\section*{Which change moves the corner risk of a pillar array?}

I take 10000 copper pillars over SiCOH in a square array of $n\times n$ equal cells, one pillar at each cell centre, so $n=\sqrt N=100$. The array outline has side $2a$. My premises are these.

\begin{itemize}
\item The load on a pillar at distance $r$ from the chip centre is $F=F_c\,r/(\sqrt2\,a)$. The corner load $F_c$ is the value of this law at the corner of the outline.
\item The strength of a pillar site is the load at which the SiCOH below it cracks. Strengths are independent, and a site cracks below load $F$ with probability $1-\exp[-(F/F_0)^m]$, with $m=10$.
\item The chip fails when its first site cracks.
\end{itemize}

\textbf{Question.} I set $F_c$ so that half of the chips fail. Then I make one change at a time:
\begin{enumerate}
\item all loads rise by a factor 1.1;
\item the pitch is halved inside the same outline, with the load law per pillar kept;
\item the array side grows by a factor 1.1 at fixed pitch and fixed load gradient $F/r$;
\item the Weibull modulus rises to 20 at fixed $F_0$ and $F_c$;
\item a triangle of pillars with 9 pillars along each leg is left out at every corner, with the loads on the others kept.
\end{enumerate}
Does the failed share rise or fall, and by how much?

\subsection*{The result I need}

The chip survives if every site survives. The product of the survival probabilities is $e^{-H}$, with
\begin{equation}
H=\sum_i\left(\frac{F_i}{F_0}\right)^m=N_{\mathrm{eff}}\left(\frac{F_c}{F_0}\right)^m,\qquad
N_{\mathrm{eff}}=\sum_i\left(\frac{r_i}{\sqrt2\,a}\right)^m .
\end{equation}
So the array fails like $N_{\mathrm{eff}}$ pillars that all carry $F_c$.

Each quadrant holds $N/4$ pillars, and the four quadrants contribute equally. I measure $x$ and $y$ in units of $a$ and replace the sum by an integral:
\begin{equation}
N_{\mathrm{eff}}\simeq N\int_0^1\!\!\int_0^1\left(\frac{x^2+y^2}{2}\right)^{m/2}dx\,dy .
\end{equation}
With $x=1-u$ and $y=1-v$, the logarithm near the corner is
\begin{equation}
\ln\frac{x^2+y^2}{2}=-(u+v)-uv+\dots,
\end{equation}
where the dots are of third order in $u,v$. I set $u=2p/m$ and $v=2q/m$. The integrand becomes $e^{-(p+q)}$ as $m\to\infty$, and $du\,dv=(4/m^2)\,dp\,dq$. Since $u^2\le u$ and $v^2\le v$, the integrand stays below $e^{-(p+q)/2}$, so the limit may be taken under the integral:
\begin{equation}
N_{\mathrm{eff}}\simeq\frac{4N}{m^2}\int_0^\infty\!\!\int_0^\infty e^{-(p+q)}\,dp\,dq=\frac{4N}{m^2}.
\end{equation}
The term $-uv$ multiplies this by $1-2/m$ at the next order.

The pitch is $2/n$ in $u$, hence $m/n$ in $p$. The integral therefore replaces the sum when $n\gg m$, which means many pillars within the corner region. In the same limit the corner pillar itself carries $F_c$, because its factor $(1-1/n)^m$ tends to 1.

Here $4N/m^2=400$. The direct sum over all pillars gives 351, so the short formula is high by 14.1\%. I predict with the short formula and return to the direct sum where the prefactor matters.

\subsection*{Reasoning first}

For change 5 I compare the separate terms of the sum $H=\sum_i(F_i/F_0)^m$. For changes 1 to 4 I use its total over the full array,
\begin{equation}
H\simeq\frac{4N}{m^2}\left(\frac{F_c}{F_0}\right)^m .
\end{equation}

\emph{Change 1.} $N_{\mathrm{eff}}$ stays put, since it depends on load ratios within the array. The load enters $H$ with power $m$, so the failed share rises.

\emph{Change 2.} There are four times as many pillars, and $N_{\mathrm{eff}}$ follows in proportion. The failed share rises, but the count enters with the first power.

\emph{Change 3.} The larger array has more pillars and a larger corner load. Both push the failed share up. The count supplies two powers of the side and the load supplies $m$ powers, so the load has the larger part. The rise must exceed that of change 1.

\emph{Change 4.} Half of the chips fail at $H=\ln2$. Because $N_{\mathrm{eff}}>\ln2$, this requires $F_c<F_0$. A larger $m$ then lowers $(F_c/F_0)^m$, and it also shrinks the corner region. Both effects lower the failed share.

\emph{Change 5.} The missing pillars are the most heavily loaded ones. The failed share falls, and $H$ loses a larger fraction than the pillar count does.

\subsection*{Then the calculation}

Let $\rho$ be the new $H$ divided by the old one. The old value is $\ln2$, so the new failed share is
\begin{equation}
P=1-e^{-\rho\ln2}=1-2^{-\rho}.
\end{equation}
The starting load is
\begin{equation}
\frac{F_c}{F_0}=\left(\frac{\ln2}{N_{\mathrm{eff}}}\right)^{1/m}=0.530.
\end{equation}

For the first three changes, with $k=1.1$,
\begin{equation}
\rho_1=k^m,\qquad \rho_2=4,\qquad \rho_3=k^2\,k^m=k^{m+2}.
\end{equation}
Halving the pitch is thus equivalent to raising all loads by a factor $4^{1/m}=1.15$.

For change 4 the new modulus is $m'=2m$. I insert the starting load:
\begin{equation}
\rho_4=\left(\frac{m}{m'}\right)^2\left(\frac{F_c}{F_0}\right)^{m'-m}
=\frac14\,\frac{\ln2}{N_{\mathrm{eff}}}.
\end{equation}
The smaller effective count lowers $H$ by a factor 4. The steeper strength law lowers it by a further factor 577. Reading the benefit from $N_{\mathrm{eff}}$ alone would miss the larger part.

For change 5 I let $\ell=9$ be the number of pillars along a leg. The four triangles contain $2\ell(\ell+1)=180$ pillars, or 1.8\% of the array. I draw the cut halfway between the last missing diagonal row and the first remaining one, at $u+v=(2\ell+1)/n$. In scaled variables this is $p+q=T$ with
\begin{equation}
T=\frac{m(2\ell+1)}{2n}=0.950.
\end{equation}
The strip between $p+q=s$ and $s+ds$ has area $s\,ds$, so the remaining fraction of $H$ is
\begin{equation}
\rho_5=\int_T^\infty s\,e^{-s}\,ds=(1+T)\,e^{-T}.
\end{equation}

The five answers, each from a starting share of one half:

\begin{center}
\begin{tabular}{lcc}
Change & $\rho$ & failed share $P$ (\%)\\
\hline
1. loads up & 2.59 & 83.4\\
2. pitch halved & 4 & 93.8\\
3. larger array & 3.14 & 88.6\\
4. larger modulus & 1/2310 & 0.0300\\
5. corners left out & 0.754 & 40.7
\end{tabular}
\end{center}

The signs agree with the reasoning. Among the three harmful changes, halving the pitch is the worst at these sizes, followed by the larger array and then the higher load.

The curve for the larger array reaches the level of the halved pitch at a smaller factor $k$ than the curve for higher loads: at 1.12 instead of 1.15. Plotted is the failed share when $k$ multiplies either all loads or the array side, with $m=10$ and a starting share of one half. Halving the pitch is the worst of the three changes only to the left of the first crossing, where the $k$ of the table lies.

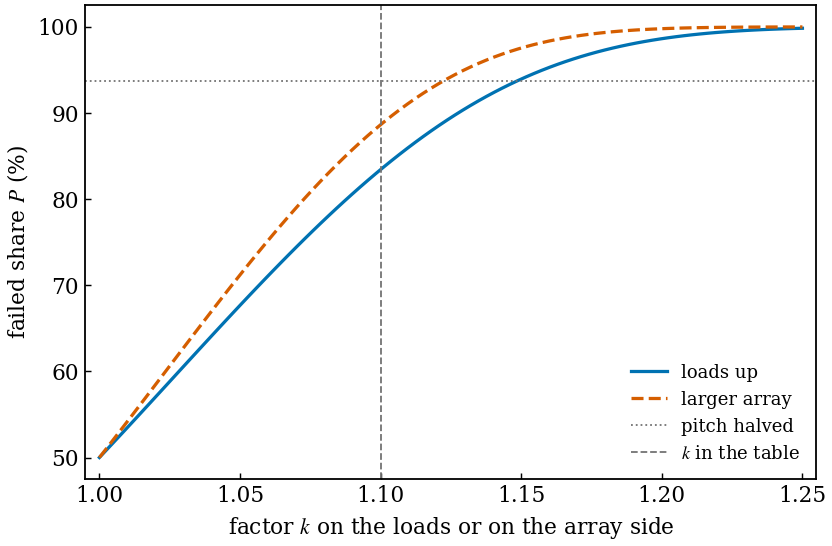

\subsection*{Check against the direct sum}

The prefactor of $N_{\mathrm{eff}}$ cancels from $\rho_1$, $\rho_2$ and $\rho_3$. It does not cancel from $\rho_4$, and $\rho_5$ uses the corner form of the integrand. I therefore repeat these two with the sums over pillars, again starting from a failed share of one half. Change 4 then gives $\rho_4=1/1930$, and change 5 gives $\rho_5=0.724$. Both signs stand. The direct sum makes the larger modulus somewhat less helpful and the missing corners somewhat more helpful than the short formula says.